\section*{Capture, release and dissociation of O$_2$ at a Si--Si bond}

An O$_2$ molecule dissolved in SiO$_2$ reaches the interface with silicon and enters an intact Si--Si bond. From there it can leave again as a molecule, or dissociate and oxidise the silicon. The model consists of these three steps:
\begin{equation}
\mathrm{S}+\mathrm{O_2}\;\underset{k_r}{\overset{k_1}{\rightleftharpoons}}\;\mathrm{S{\cdot}O_2}\;\xrightarrow{\;k_d\;}\;\text{oxidised silicon}.
\label{eq:scheme}
\end{equation}
Here S is a site, meaning one intact Si--Si bond at the interface. The premises are as follows.
\begin{itemize}
\item The sites are identical and independent, and each holds at most one captured molecule.
\item The number density $c$ of O$_2$ in the oxide beside the interface is constant. An empty site captures a molecule with probability $k_1c$ per unit time, so $k_1$ has the unit cm$^3$/s.
\item A captured molecule is released with probability $k_r$ and dissociates with probability $k_d$ per unit time, whatever its past. Both constants have the unit 1/s.
\item Dissociation is irreversible. The two atoms pass into the oxide at once, and a fresh intact bond takes the place of the consumed one. The number of sites per area, $N_s$, therefore stays constant.
\end{itemize}
Cover each solution until you have written down your own prediction.

\subsection*{Problem 1. The fate of one captured molecule}

A molecule is captured at $t=0$. Find the probability $p$ that it dissociates, and its mean residence time $\tau$ in the site.

\textbf{Predict first.} Do the molecules that end by dissociating stay longer, on average, than those that are released?

\paragraph{Solution.} Let $P(t)$ be the probability that the molecule is still in the site. Both exits drain it:
\begin{equation}
\frac{dP}{dt}=-(k_r+k_d)P,\qquad P(t)=e^{-(k_r+k_d)t}.
\end{equation}
Dissociation between $t$ and $t+dt$ has the probability $k_dP\,dt$. Integration over all times gives
\begin{equation}
p=\int_0^\infty k_d\,e^{-(k_r+k_d)t}\,dt=\frac{k_d}{k_r+k_d}.
\label{eq:p}
\end{equation}
Departure by either exit has the probability density $(k_r+k_d)P$, so
\begin{equation}
\tau=\int_0^\infty t\,(k_r+k_d)\,e^{-(k_r+k_d)t}\,dt=\frac{1}{k_r+k_d}.
\end{equation}
For the prediction, restrict the count to molecules that dissociate. Their exit times have the density $k_dP/p=(k_r+k_d)P$, which is the density for all molecules. Both groups stay equally long. The mean stay of either group is $1/(k_r+k_d)$, so it depends on both rate constants.

\subsection*{Problem 2. How long a site waits for its oxidation}

A site starts empty. Find the mean number of captures up to and including the one that leads to dissociation, and the mean time $t_{\mathrm{ox}}$ that this takes.

\textbf{Predict first.} If $k_r=2k_d$, how many captures does one dissociation need on average?

\paragraph{Solution.} Each capture succeeds with probability $p$, independently of the earlier ones. Success at the $n$th capture needs $n-1$ failures before it, so the mean number is
\begin{equation}
\bar n=\sum_{n=1}^{\infty}n\,p\,(1-p)^{n-1}=\frac1p=1+\frac{k_r}{k_d}.
\label{eq:nbar}
\end{equation}
For $k_r=2k_d$ this gives three captures.

Each capture is preceded by a mean wait of $1/(k_1c)$ in the empty state and followed by a mean stay $\tau$. By Problem 1 the stay has the same mean whether it ends in success or failure, so the times add up to
\begin{equation}
t_{\mathrm{ox}}=\frac1p\left(\frac{1}{k_1c}+\frac{1}{k_r+k_d}\right)
=\frac{k_r+k_d}{k_1k_d\,c}+\frac1{k_d}.
\label{eq:tox}
\end{equation}
The first term falls as $c$ rises, while the second does not depend on $c$.

\subsection*{Problem 3. The balance over many sites}

Let $\theta$ be the fraction of sites that hold a captured molecule. Write its rate equation, solve it for an initially empty interface, and find the steady oxidation rate $r$ per site.

\textbf{Predict first.} Which quantity in Problem 2 should $r$ be the inverse of?

\paragraph{Solution.} Capture needs an empty site. Release and dissociation both leave an empty site behind, the second through the fresh bond. Hence
\begin{equation}
\frac{d\theta}{dt}=k_1c\,(1-\theta)-(k_r+k_d)\,\theta .
\label{eq:balance}
\end{equation}
With $\theta(0)=0$ the solution is
\begin{equation}
\theta(t)=\theta_s\left[1-e^{-(k_1c+k_r+k_d)t}\right],\qquad
\theta_s=\frac{k_1c}{k_1c+k_r+k_d}.
\label{eq:theta}
\end{equation}
The steady rate follows from the occupied sites:
\begin{equation}
r=k_d\theta_s=\frac{k_1k_d\,c}{k_1c+k_r+k_d}.
\label{eq:r}
\end{equation}
This equals $1/t_{\mathrm{ox}}$ from \eqref{eq:tox}. Following one site through time and averaging over many sites give the same rate.

\subsection*{Problem 4. The effective rate constant at low coverage}

Show that $r$ becomes proportional to $c$ when $\theta_s\ll1$, and find the factor $k_{\mathrm{eff}}$. Then express the relative error of the linear law through $\theta_s$.

\textbf{Predict first.} Use Problem 1 alone: if nearly every site is empty, by what factor must the capture constant $k_1$ be multiplied?

\paragraph{Solution.} In the steady state \eqref{eq:balance} gives $\theta_s=k_1c(1-\theta_s)/(k_r+k_d)$. Multiplication by $k_d$ yields
\begin{equation}
r=k_{\mathrm{eff}}\,c\,(1-\theta_s),\qquad
k_{\mathrm{eff}}=\frac{k_1k_d}{k_r+k_d}=k_1p .
\label{eq:keff}
\end{equation}
For $\theta_s\ll1$, which by \eqref{eq:theta} means $k_1c\ll k_r+k_d$, the rate per site is $k_{\mathrm{eff}}c$. The factor in question is the success probability $p$. The linear law exceeds the full rate by $k_{\mathrm{eff}}c\,\theta_s$, a fraction $\theta_s$ of its own value.

Two limits show what controls the rate:
\begin{equation}
k_{\mathrm{eff}}\to k_1\quad(k_r/k_d\to0),\qquad
k_{\mathrm{eff}}\to\frac{k_1}{k_r}\,k_d\quad(k_d/k_r\to0).
\end{equation}
In the first, every capture counts. In the second, capture and release balance each other, and dissociation draws on the equilibrium population of captured molecules.

\subsection*{Problem 5. The apparent barrier}

Let each constant follow an Arrhenius law with prefactor and barrier independent of temperature:
\begin{equation}
k_i=A_i\,e^{-\beta E_i},\qquad i=1,r,d,\qquad \beta=\frac{1}{k_BT}.
\end{equation}
The apparent barrier is defined by $E_{\mathrm{app}}=-d\ln k_{\mathrm{eff}}/d\beta$. Find it.

\textbf{Predict first.} What must the answer be in each of the two limits of Problem 4?

\paragraph{Solution.} Take the logarithm of \eqref{eq:keff}:
\begin{equation}
\ln k_{\mathrm{eff}}=\ln k_1+\ln k_d-\ln(k_r+k_d).
\end{equation}
Since $dk_i/d\beta=-E_ik_i$, differentiation gives
\begin{equation}
E_{\mathrm{app}}=E_1+E_d-\frac{k_rE_r+k_dE_d}{k_r+k_d}.
\end{equation}
Write $E_d=(k_rE_d+k_dE_d)/(k_r+k_d)$. The terms with $k_dE_d$ cancel, and what remains is
\begin{equation}
E_{\mathrm{app}}=E_1+(E_d-E_r)\,f,\qquad f=\frac{k_r}{k_r+k_d}=1-p .
\label{eq:Eapp}
\end{equation}
The weight $f$ is the probability of release. For $f\to0$ the barrier is $E_1$, and for $f\to1$ it is $E_1+E_d-E_r$, as the two limits of $k_{\mathrm{eff}}$ require. Since $f$ lies between 0 and 1, $E_{\mathrm{app}}$ lies between these two values.

\subsection*{Problem 6. A barrier that depends on temperature}

Find how $E_{\mathrm{app}}$ changes with $\beta$, and the temperature $T_\times$ at which release and dissociation are equally fast.

\textbf{Predict first.} Does heating raise or lower $E_{\mathrm{app}}$, and does the answer depend on which of $E_d$ and $E_r$ is larger?

\paragraph{Solution.} Write $f=1/(1+k_d/k_r)$ with $k_d/k_r=(A_d/A_r)e^{-\beta(E_d-E_r)}$. Then
\begin{equation}
\frac{df}{d\beta}=(E_d-E_r)\,f(1-f),\qquad
\frac{dE_{\mathrm{app}}}{d\beta}=(E_d-E_r)^2f(1-f)\ge0 .
\label{eq:curv}
\end{equation}
Heating lowers $\beta$, so it lowers $E_{\mathrm{app}}$ whenever $E_d\neq E_r$. The square removes the sign of the difference. A plot of $\ln k_{\mathrm{eff}}$ against $1/T$ is therefore curved downward.

Setting $k_r=k_d$ gives
\begin{equation}
k_BT_\times=\frac{E_r-E_d}{\ln(A_r/A_d)} .
\label{eq:Tx}
\end{equation}
This is a positive temperature if the exit with the higher barrier also has the larger prefactor.

\subsection*{Problem 7. Low-temperature oxidation at 500\,$^\circ$C}

Apply the results to a model interface at 500\,$^\circ$C, that is, $T=$ 773.15\,K. All parameters in the following table are assumed.
\begin{center}
\begin{tabular}{lll}
Step & Prefactor & Barrier \\
\hline
Capture & 10⁻¹⁰\,cm$^3$/s & 1.4\,eV \\
Release & 10¹⁴\,1/s & 1.9\,eV \\
Dissociation & 10¹³\,1/s & 1.7\,eV
\end{tabular}
\end{center}
Also assumed are $c=$ 10¹⁶\,cm$^{-3}$, $N_s=$ 7 × 10¹⁴\,cm$^{-2}$ and a density of SiO$_2$ formula units in the oxide of $N_{\mathrm{ox}}=$ 2.2 × 10²²\,cm$^{-3}$. Find (a) the success probability and $k_{\mathrm{eff}}$, (b) the coverage, (c) the apparent barrier, (d) the oxide growth, and (e) the effect of a dissociation barrier that is higher by an assumed 0.1\,eV.

\textbf{Predict first.} Here $E_d<E_r$. Will the apparent barrier lie above or below the capture barrier?

\paragraph{Solution.} (a) The Arrhenius laws give $k_1=$ 7.48 × 10⁻²⁰\,cm$^3$/s, $k_r=$ 41.2\,1/s and $k_d=$ 82.9\,1/s. Dissociation is the faster exit. From \eqref{eq:p} and \eqref{eq:nbar}, $p=$ 0.668, and one dissociation needs 1.50 captures on average. Equation \eqref{eq:keff} then gives $k_{\mathrm{eff}}=$ 5.00 × 10⁻²⁰\,cm$^3$/s.

(b) Equation \eqref{eq:theta} gives $\theta_s=$ 6.03 × 10⁻⁶. This is also the relative error of the linear law, so the low-coverage form applies to this model. The steady state is approached with the time constant $1/(k_1c+k_r+k_d)=$ 8.06\,ms.

(c) With $f=$ 0.332, equation \eqref{eq:Eapp} gives
$E_{\mathrm{app}}=$ 1.334\,eV, which is below the capture barrier of 1.4\,eV. Heating speeds up capture, but it also raises the share of captured molecules that escape, and this loss offsets part of the gain.

As a check, evaluate $k_{\mathrm{eff}}$ at the temperatures $T_-$ and $T_+$, which lie 10\,K below and above $T$. The two values give
\begin{equation}
E=\frac{k_B\ln\left[k_{\mathrm{eff}}(T_+)/k_{\mathrm{eff}}(T_-)\right]}{1/T_--1/T_+},
\end{equation}
which is 1.334\,eV. By \eqref{eq:Tx} the two exits become equally fast at $T_\times=$ 1010\,K, above the oxidation temperature.

The apparent barrier starts close to $E_1$ at low temperature, falls on heating and passes midway between its two limits at $T_\times$. The curve shows $E_{\mathrm{app}}$ from \eqref{eq:Eapp} against temperature, with the prefactors and barriers of the table held fixed. The horizontal lines mark the limits $E_1=$ 1.4\,eV and $E_1+E_d-E_r=$ 1.2\,eV, and the lower one is not reached in the range shown.

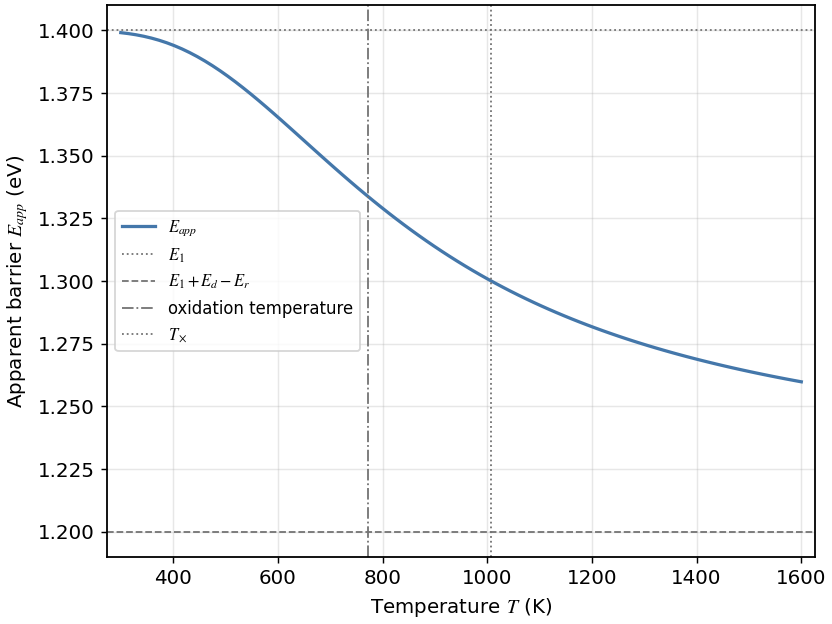

(d) The rate per site is $r=$ 5.00 × 10⁻⁴\,1/s, so a site waits 2000\,s on average for its oxidation. Each dissociated O$_2$ supplies the oxygen for one SiO$_2$ unit, and the oxide thickness $x$ grows as
\begin{equation}
\frac{dx}{dt}=\frac{N_s\,r}{N_{\mathrm{ox}}} .
\end{equation}
At constant $c$ the model interface adds 0.573 nm of oxide in 3600\,s.

(e) \textbf{Predict once more.} The higher barrier multiplies $k_d$ by $g=e^{-\beta\,\Delta E_d}=$ 0.223, where $\Delta E_d$ is the increase. Does $k_{\mathrm{eff}}$ fall by the same factor?

Replacing $k_d$ by $gk_d$ in \eqref{eq:keff} gives
\begin{equation}
\frac{k_{\mathrm{eff}}'}{k_{\mathrm{eff}}}=g\,\frac{k_r+k_d}{k_r+g\,k_d},
\end{equation}
which is 0.464. Since $g<1$, the fraction behind $g$ exceeds 1, and $k_{\mathrm{eff}}$ falls less than $k_d$ does. A slower dissociation lengthens the stay of the captured molecule, and the longer stay recovers part of the lost rate.